# Orthopositronium: three-photon decay rate and photon spectrum

Orthopositronium is the spin-1 bound state of an electron and a positron. This text derives its three-photon decay rate and photon energy spectrum at lowest order in the fine-structure constant $\alpha$. It then finds the fraction of the photons that lie above an energy threshold.

## 1. Premises and conventions

- Units have $\hbar=c=1$ until the last section, with $e^2=4\pi\alpha$. The metric is $(+,-,-,-)$, $\slashed a=\gamma^\mu a_\mu$, and $m$ is the electron mass.
- The atom is at rest in an $nS$ state. The annihilation amplitude is evaluated with both particles at rest, each with four-momentum $p=(m,\mathbf 0)$. Binding enters through the nonrelativistic wavefunction at zero separation, $\psi(0)$.
- Photon $i$ has energy $\omega_i$, direction $\mathbf n_i$ and four-momentum $k_i=\omega_i(1,\mathbf n_i)$. Its outgoing (conjugated) polarisation vector is $\epsilon_i=(0,\mathbf e_i)$, with $\mathbf n_i\cdot\mathbf e_i=0$ and $|\mathbf e_i|=1$.
- Scaled energies are $x_i=\omega_i/m$. Energy conservation gives $x_1+x_2+x_3=2$.
- Dirac spinors satisfy $\bar uu=2m$ and $\bar vv=-2m$. In the Dirac representation, particles at rest have
$$u=\sqrt{2m}\begin{pmatrix}\chi\\0\end{pmatrix},\qquad v=\sqrt{2m}\begin{pmatrix}0\\\eta\end{pmatrix}.$$

## 2. The amplitude simplifies at rest

Let the electron line emit photons $a$, $b$, $c$ in that order. The internal momenta are $p-k_a$ and $p-k_a-k_b=k_c-p$. Their propagator denominators are $-2m\omega_a$ and $-2m\omega_c$. Up to a phase, the Feynman rules give

$$M=e^3\sum_{\text{6 orders}}\frac{\bar v\,\slashed\epsilon_c(\slashed k_c-\slashed p+m)\,\slashed\epsilon_b\,(\slashed p-\slashed k_a+m)\,\slashed\epsilon_a u}{4m^2\omega_a\omega_c}.$$

Since $p\cdot\epsilon_a=0$, $\slashed p$ anticommutes with $\slashed\epsilon_a$. With $\slashed pu=mu$ this gives $(\slashed p+m)\slashed\epsilon_au=0$. Likewise $\bar v\slashed p=-m\bar v$ gives $\bar v\slashed\epsilon_c(-\slashed p+m)=0$. Using also $-\slashed k_a\slashed\epsilon_a=\slashed\epsilon_a\slashed k_a$,

$$M=\frac{e^3}{4m^2}\sum_{\text{6 orders}}\bar v\,\frac{\slashed\epsilon_c\slashed k_c}{\omega_c}\,\slashed\epsilon_b\,\frac{\slashed\epsilon_a\slashed k_a}{\omega_a}\,u .$$

Define $\mathbf b_i=\mathbf n_i\times\mathbf e_i$. Let $\boldsymbol\Sigma$ be the block-diagonal spin matrices, and let $\gamma_5$ have unit off-diagonal blocks. Multiplying out the gamma matrices gives

$$\frac{\slashed\epsilon_i\slashed k_i}{\omega_i}=\gamma_5\,\boldsymbol\Sigma\cdot\mathbf e_i+i\,\boldsymbol\Sigma\cdot\mathbf b_i,\qquad \slashed\epsilon_b=-\gamma^0\gamma_5\,\boldsymbol\Sigma\cdot\mathbf e_b .$$

The spinor $u$ has upper components and $v$ has lower ones, so terms with an odd number of $\gamma_5$ factors survive. Moving $\gamma^0$ through, with $\gamma^0\gamma_5=-\gamma_5\gamma^0$, leaves

$$M=\frac{e^3}{2m}\sum_{\text{6 orders}}\eta^\dagger\big[(\boldsymbol\sigma\cdot\mathbf e_c)(\boldsymbol\sigma\cdot\mathbf e_b)(\boldsymbol\sigma\cdot\mathbf e_a)+(\boldsymbol\sigma\cdot\mathbf b_c)(\boldsymbol\sigma\cdot\mathbf e_b)(\boldsymbol\sigma\cdot\mathbf b_a)\big]\chi .$$

Each order occurs together with its reverse. For any three vectors,

$$\sigma_A\sigma_B\sigma_C+\sigma_C\sigma_B\sigma_A=2\boldsymbol\sigma\cdot[\mathbf A(\mathbf B\cdot\mathbf C)-\mathbf B(\mathbf A\cdot\mathbf C)+\mathbf C(\mathbf A\cdot\mathbf B)],$$

where $\sigma_A=\boldsymbol\sigma\cdot\mathbf A$. The part without a spin matrix has cancelled. Summing over the three choices of middle photon gives $M=(e^3/2m)\,\eta^\dagger\boldsymbol\sigma\cdot\mathbf V\chi$, with

$$\mathbf V=2\sum_i\big[\mathbf e_i(\mathbf e_j\cdot\mathbf e_k-\mathbf b_j\cdot\mathbf b_k)+\mathbf b_i(\mathbf e_j\cdot\mathbf b_k+\mathbf b_j\cdot\mathbf e_k)\big].$$

Here $j$ and $k$ are the two photons other than $i$.

## 3. Sum over photon helicities

For helicity $\lambda_i=\pm1$, the conjugated polarisation vector obeys $\mathbf b_i=i\lambda_i\mathbf e_i$. Substitution gives

$$\mathbf V=2\sum_i(1+\lambda_j\lambda_k-\lambda_i\lambda_j-\lambda_i\lambda_k)\,\mathbf e_i(\mathbf e_j\cdot\mathbf e_k).$$

If all three helicities agree, every bracket is zero. If photon $i$ has the opposite helicity to the other two, its bracket is 4 and the other two brackets vanish. Then

$$\mathbf V=8\,\mathbf e_i(\mathbf e_j\cdot\mathbf e_k).$$

The three photon momenta add to zero and therefore lie in a plane. Let $\mathbf s$ be its unit normal. Up to a phase, $\mathbf e_j=(\mathbf s-i\lambda_j\mathbf n_j\times\mathbf s)/\sqrt2$. For equal helicities this gives $|\mathbf e_j\cdot\mathbf e_k|=(1-\cos\theta_{jk})/2$, where $\theta_{jk}$ is the angle between the two photons.

Momentum conservation fixes this angle. Squaring $k_j+k_k=2p-k_i$ yields $2\omega_j\omega_k(1-\cos\theta_{jk})=4m^2-4m\omega_i$, so

$$\frac{1-\cos\theta_{jk}}2=\frac{1-x_i}{x_jx_k}.$$

There are two helicity assignments for each odd photon $i$, related by reversing all signs. Hence

$$\sum_{\lambda}|\mathbf V|^2=128\,W,\qquad W=\left(\frac{1-x_1}{x_2x_3}\right)^2+\left(\frac{1-x_2}{x_3x_1}\right)^2+\left(\frac{1-x_3}{x_1x_2}\right)^2 .$$

## 4. Average over the triplet

The spin factor equals $\mathrm{tr}(\boldsymbol\sigma\cdot\mathbf V\,X)$ with $X=\chi\eta^\dagger$ for a product state. A general normalised pair state is a superposition of such products with $\mathrm{tr}(X^\dagger X)=1$. Rotations act as $X\to UXU^\dagger$. The part proportional to the unit matrix is therefore the singlet, and the traceless part is the triplet:

$$X=\frac{\boldsymbol\sigma\cdot\mathbf S}{\sqrt2},\qquad |\mathbf S|=1 .$$

The trace is $\sqrt2\,\mathbf S\cdot\mathbf V$. Averaging over three orthogonal $\mathbf S$ replaces $|\mathbf S\cdot\mathbf V|^2$ by $|\mathbf V|^2/3$. Thus

$$\overline{|M|^2}=\frac{e^6}{4m^2}\cdot\frac23\cdot128\,W=\frac{64\,e^6}{3m^2}\,W .$$

By rotational symmetry the total rate is the same for each triplet state, so this average gives the rate of every one of them.

## 5. Phase space and rate

The bound state is a superposition of pair states with different relative momenta. Because the amplitude is taken at zero relative momentum, the superposition contributes the factor $\psi(0)$. Each spinor normalisation contributes $1/(2m)$ to the rate, and identical photons contribute $1/3!$:

$$\Gamma=\frac{|\psi(0)|^2}{4m^2}\,\frac1{3!}\int\overline{|M|^2}\,d\Phi_3 .$$

The momentum delta function removes $\mathbf k_3$. Since $W$ depends on the energies alone, the free angles give $4\pi\cdot2\pi$:

$$d\Phi_3=\frac{8\pi^2\,\omega_1^2\omega_2^2\,d\omega_1d\omega_2\,d\cos\theta_{12}}{(2\pi)^5\,8\omega_1\omega_2\omega_3}\,\delta(2m-\omega_1-\omega_2-\omega_3).$$

From $\omega_3^2=\omega_1^2+\omega_2^2+2\omega_1\omega_2\cos\theta_{12}$ follows $d\cos\theta_{12}=\omega_3d\omega_3/(\omega_1\omega_2)$. All energy factors cancel:

$$d\Phi_3=\frac{m^2}{32\pi^3}\,dx_1dx_2 .$$

The allowed region is $0\le x_i\le1$ for all three photons. Inserting everything, with $e^6=64\pi^3\alpha^3$,

$$\Gamma=\frac{16\alpha^3}{9m^2}|\psi(0)|^2J,\qquad J=\int_0^1dx_1\int_{1-x_1}^1dx_2\,W .$$

## 6. The photon spectrum

Fix $x_1=x$ and set $q=1-x$. Then $x_2$ and $x_3$ each run from $q$ to 1, with $x_2+x_3=1+q$. For the first term of $W$, partial fractions give

$$\frac1{x_2^2x_3^2}=\frac1{(1+q)^2}\left[\frac1{x_2^2}+\frac1{x_3^2}+\frac2{1+q}\left(\frac1{x_2}+\frac1{x_3}\right)\right].$$

Since $\int_q^1dz/z^2=(1-q)/q$ and $\int_q^1dz/z=-\ln q$, this term contributes

$$A=\frac{2q(1-q)}{(1+q)^2}-\frac{4q^2\ln q}{(1+q)^3}.$$

The other two terms contribute equally. In the second term, $1-x_2=x_3-q$. With $z=x_3$,

$$B=\frac2{x^2}\int_q^1\left(1-\frac qz\right)^2dz=\frac2{x^2}\left[(1-q)(1+q)+2q\ln q\right]=\frac{2(1+q)}{1-q}+\frac{4q\ln q}{(1-q)^2}.$$

The unnormalised spectrum is $F=A+B$. Restoring $x$,

$$F(x)=\frac{2x(1-x)}{(2-x)^2}-\frac{4(1-x)^2}{(2-x)^3}\ln(1-x)+\frac{2(2-x)}x+\frac{4(1-x)}{x^2}\ln(1-x).$$

**Low energy.** Expanding the logarithm gives $A=x+O(x^2)$ and $B=2x/3+O(x^2)$. Hence $F=5x/3+O(x^2)$, which is linear in the photon energy.

**Peak.** As $x\to1$, $F\to2$. To show that this is the maximum, put $L=-\ln q$. Direct subtraction gives

$$2-F=2q\left[\frac{2(L-x)}{x^2}-\frac{x}{(1+q)^2}-\frac{2qL}{(1+q)^3}\right].$$

Take $0<x<1$.

1. The series for $L$ has positive terms, so the first term in the bracket exceeds $1+2x/3+x^2/2$.
2. Setting $q=e^{-2t}$ in $t\le\sinh t$ gives $L\le x/\sqrt q$. With $2\sqrt q\le1+q$, the two subtracted terms total at most $2x/(2-x)^2$.
3. The function $1/(2-x)^2$ is convex, so it lies below its chord $1/4+3x/4$. The subtracted terms therefore total at most $x/2+3x^2/2$.

The bracket thus exceeds $1+x/6-x^2$, which is positive. So $F<2$ below the endpoint, and the spectrum peaks at $\omega=m$.

The spectrum stays close to its low-energy line over most of the range and climbs steeply away from it only near the endpoint, towards the peak value 2. The figure shows the full $F(x)$ and the leading term $5x/3$ against the scaled photon energy $x$.

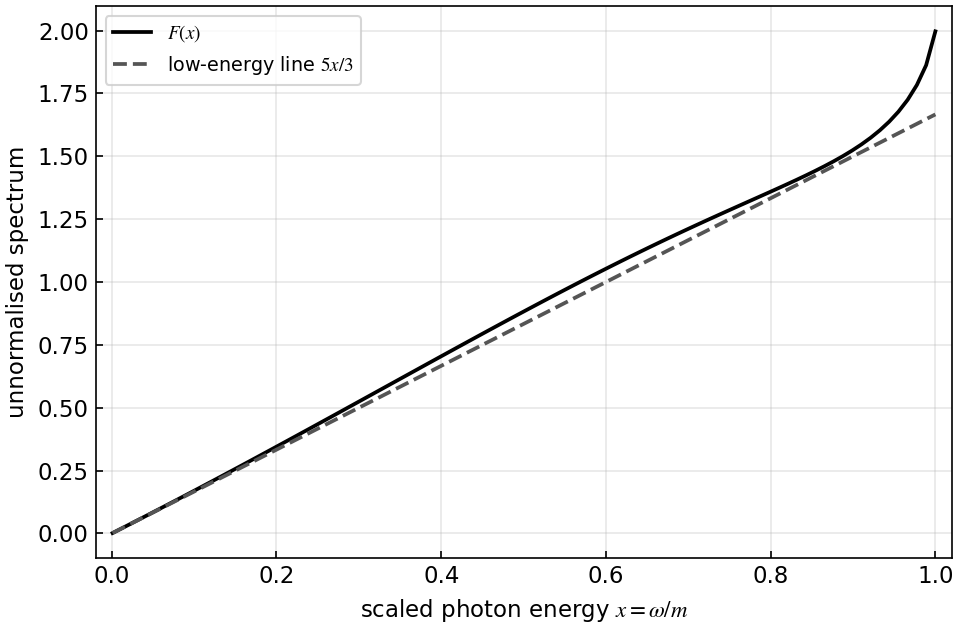

## 7. The total integral

The three terms of $W$ have equal integrals over the symmetric region, so $J=3\int_0^1A\,dq$. For the rational part, put $t=1+q$:

$$2\int_1^2\left(-1+\frac3t-\frac2{t^2}\right)dt=-4+6\ln2 .$$

For the logarithmic part, use

$$\frac{q^2}{(1+q)^3}=\frac1{1+q}-\frac2{(1+q)^2}+\frac1{(1+q)^3}.$$

The three integrals needed are

$$\int_0^1\frac{\ln q}{1+q}dq=-\frac{\pi^2}{12},\quad\int_0^1\frac{\ln q}{(1+q)^2}dq=-\ln2,\quad\int_0^1\frac{\ln q}{(1+q)^3}dq=-\frac{\ln2}2-\frac14 .$$

The first follows from the geometric series and $\int_0^1q^k\ln q\,dq=-1/(k+1)^2$. The other two follow by parts. The logarithmic part of $\int A\,dq$ is then

$$-4\left(-\frac{\pi^2}{12}+\frac{3\ln2}2-\frac14\right)=\frac{\pi^2}3-6\ln2+1 .$$

Adding the rational part gives $\int_0^1A\,dq=\pi^2/3-3$, so

$$J=\pi^2-9 .$$

The reduced mass is $m/2$, so the Bohr radius of the atom is $2/(m\alpha)$ and $|\psi(0)|^2=m^3\alpha^3/(8\pi n^3)$. The Ore–Powell rate is therefore

$$\boxed{\Gamma=\frac{2(\pi^2-9)}{9\pi n^3}\,m\alpha^6}$$

The normalised energy distribution of a photon picked at random from the three is

$$\boxed{P(x)=\frac{F(x)}{\pi^2-9},\qquad\int_0^1P(x)\,dx=1}$$

## 8. Illustration: photons above a threshold

Consider a $1S$ orthopositronium atom in a pore of a model low-k dielectric. The premise is that the pore walls do not affect the decay. What fraction of the emitted photons has an energy above 400 keV?

**Rate.** In SI units, $m\alpha^6$ becomes $mc^2\alpha^6/\hbar$. The lowest-order rate is 7.21 × 10⁶ s⁻¹, which corresponds to a mean lifetime of 139 ns. A first-order radiative correction multiplies the rate by $1+C\alpha/\pi$. With the assumed coefficient $C=$ −10.29, which is not derived here, the rate becomes 7.04 × 10⁶ s⁻¹.

**Threshold.** The largest photon energy is $mc^2=$ 511 keV. The scaled threshold is $x_0=$ 0.783.

**Fraction.** Integrating the lowest-order spectrum numerically gives

$$f=\frac1{\pi^2-9}\int_{x_0}^1F(x)\,dx,$$

with the value $f=$ 0.386, or 38.6 percent of the photons.

**Photons per decay.** Each decay emits three photons, so the mean number above the threshold is $3f=$ 1.16. Since $3x_0>2$, energy conservation forbids all three from exceeding the threshold. Since $3f>1$, some decays must send two photons above it.